Appendix: The common starting time in the Polya law of nanowire lengths

**1. The law and its premises**

Let s be the number of layers in a nanowire, each attachment event adding one layer. A wire of length s grows at the rate k(a + s). The term ka is collection from the substrate, and ks is collection in proportion to the wire's length. The constants k and a are positive and equal for all wires, the wires grow independently, and the fluxes are steady.

The assumption examined here is that every wire starts with s = 0 at the same time t = 0. The probability Pₛ(t) of length s then obeys

dPₛ/dt = k(a + s − 1)Pₛ₋₁ − k(a + s)Pₛ, with P₀(0) = 1 and P₋₁ = 0.

Multiplying by s and by s² and summing gives equations for the mean m and the variance v:

dm/dt = k(a + m),
dv/dt = 2kv + k(a + m).

With m(0) = v(0) = 0 they yield

m = a(exp(kt) − 1),
v = a exp(kt)(exp(kt) − 1) = m(1 + m/a).

The full solution is the negative binomial, or Polya, distribution

Pₛ = Γ(a + s)/[Γ(a) s!] · exp(−akt) · (1 − exp(−kt))ˢ.

The relative width, defined as standard deviation over mean, is (1/m + 1/a)^(1/2). It tends to a^(−1/2) as m grows.

**2. Where the common start enters**

The master equation holds for each wire from its own start onward. The common start enters through the initial condition: v(0) = 0 for the whole array at one clock time. It gives all wires the same age t, so that the variance of one wire's random growth is also the variance across the array.

Now let a wire start at a random time τ, with mean τ̄ and variance σ². Let τ be independent of the attachment events that follow, and let all starts lie in a bounded interval that has ended before the observation at time t. A wire then has age t − τ. Given τ, its length follows the Polya law with exp(kt) replaced by

X = exp(k(t − τ)).

Its conditional mean is a(X − 1), and its conditional variance is aX(X − 1).

**3. The correction**

Let angle brackets denote the average over starting times. The mean length of the array is

M = a(⟨X⟩ − 1), hence ⟨X⟩ = 1 + M/a.

The law of total variance adds the average conditional variance to the variance of the conditional mean:

Var(s) = a(⟨X²⟩ − ⟨X⟩) + a²(⟨X²⟩ − ⟨X⟩²).

Define the squared relative spread of X,

q = ⟨X²⟩/⟨X⟩² − 1.

The factor exp(kt) cancels in q, which therefore depends on the starting times and k but not on the time of observation. Inserting ⟨X²⟩ = (1 + q)(1 + M/a)² gives

Var(s) = M(1 + M/a) + (1 + 1/a)(a + M)² q.

The first term is the Polya variance at the same mean length M. In the second, the part (a + M)²q comes from the spread of the conditional means, and the part (a + M)²q/a from the average conditional variance.

To find q for a narrow spread of starts, write δ = τ − τ̄ and μ₃ = ⟨δ³⟩. Then

⟨exp(−2kδ)⟩ = 1 + 2k²σ² − (4/3)k³μ₃ + …,
⟨exp(−kδ)⟩² = 1 + k²σ² − (1/3)k³μ₃ + …,

and their ratio gives

q = k²σ² − k³μ₃ + ….

The first correction to the variance, at fixed M, is therefore

ΔV = (1 + 1/a)(a + M)² k²σ².

Divided by the Polya variance M(1 + M/a), it becomes

ρ = (a + 1)(1 + a/M) k²σ².

Two consequences follow. First, at fixed k, σ and M, the ratio ρ rises with a: stronger substrate collection narrows the Polya distribution and gives the starting times more weight. Second, longer growth does not remove the correction. As M → ∞, the squared relative width tends to

1/a + (1 + 1/a)q,

so the limiting width lies above a^(−1/2) whenever the starts are spread.

The limit of pure substrate collection provides a check. Let a → ∞ at fixed initial rate r = ka and fixed M. Then ΔV → r²σ², which is the variance of the number of layers missed through late starts at the constant rate r.

**4. Size for model InP wires**

Consider a model array of InP wires with an assumed a = 200 layers and an assumed k = 0.005 s⁻¹. The initial rate ka is 1 layers per second, and substrate collection exceeds length-proportional collection as long as s < a. The array is examined at a mean length of M = 1000 layers. With a common start its relative width would be 7.75 percent.

Let the starts be spread uniformly over a window 0 ≤ τ ≤ w, so that σ² = w²/12 and μ₃ = 0. With x = kw/2, the averages can be done in closed form:

q = x coth x − 1 = x²/3 − x⁴/45 + ….

The leading term x²/3 equals k²σ², as required. The table uses this leading term for three assumed windows. Its last column is the value a′ that would be inferred if the total variance were read as a Polya variance, Var(s) = M + M²/a′.

| Window w (s) | ρ = ΔV / Polya variance | Relative width (percent) | Inferred a′ (layers) |
|---|---|---|---|
| 15 | 0.113 | 8.17 | 176 |
| 30 | 0.452 | 9.33 | 130 |
| 60 | 1.81 | 13.0 | 63.1 |

For the widest window the correction exceeds the Polya variance itself. The expansion in kσ still holds there: the leading term overestimates the full correction by 0.15 percent. The mean length M is reached 388 s after t = 0, when the window has closed, as the derivation requires.

The curves flatten at different heights as the wires grow, and the wider the window of starts, the higher the level. Plotted is the relative width against the mean length M for a common start and for windows of 30 s and 60 s, with a = 200 layers and k = 0.005 s⁻¹ held fixed and q taken to its leading term.

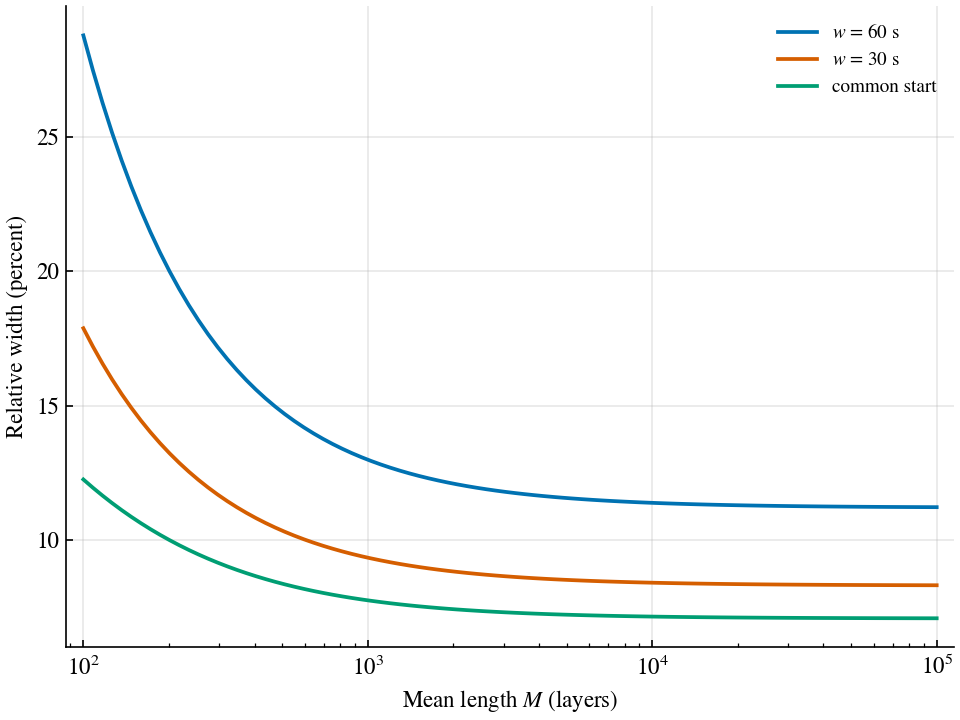

The two contributions are equal when ρ = 1, that is, for

kσ = [M/((a + 1)(a + M))]^(1/2).

In this model the condition gives σ = 12.9 s, or a uniform window of 44.6 s. At the initial rate, a wire grows 12.9 layers during that σ.

The common start may thus be kept in the variance when

(a + 1)(1 + a/M) k²σ² ≪ 1.

The condition kσ ≪ 1 alone does not suffice, because the factor a + 1 multiplies k²σ². If the condition on ρ is not met, a width read through the Polya law gives a′ < a and understates substrate collection relative to length-proportional collection. 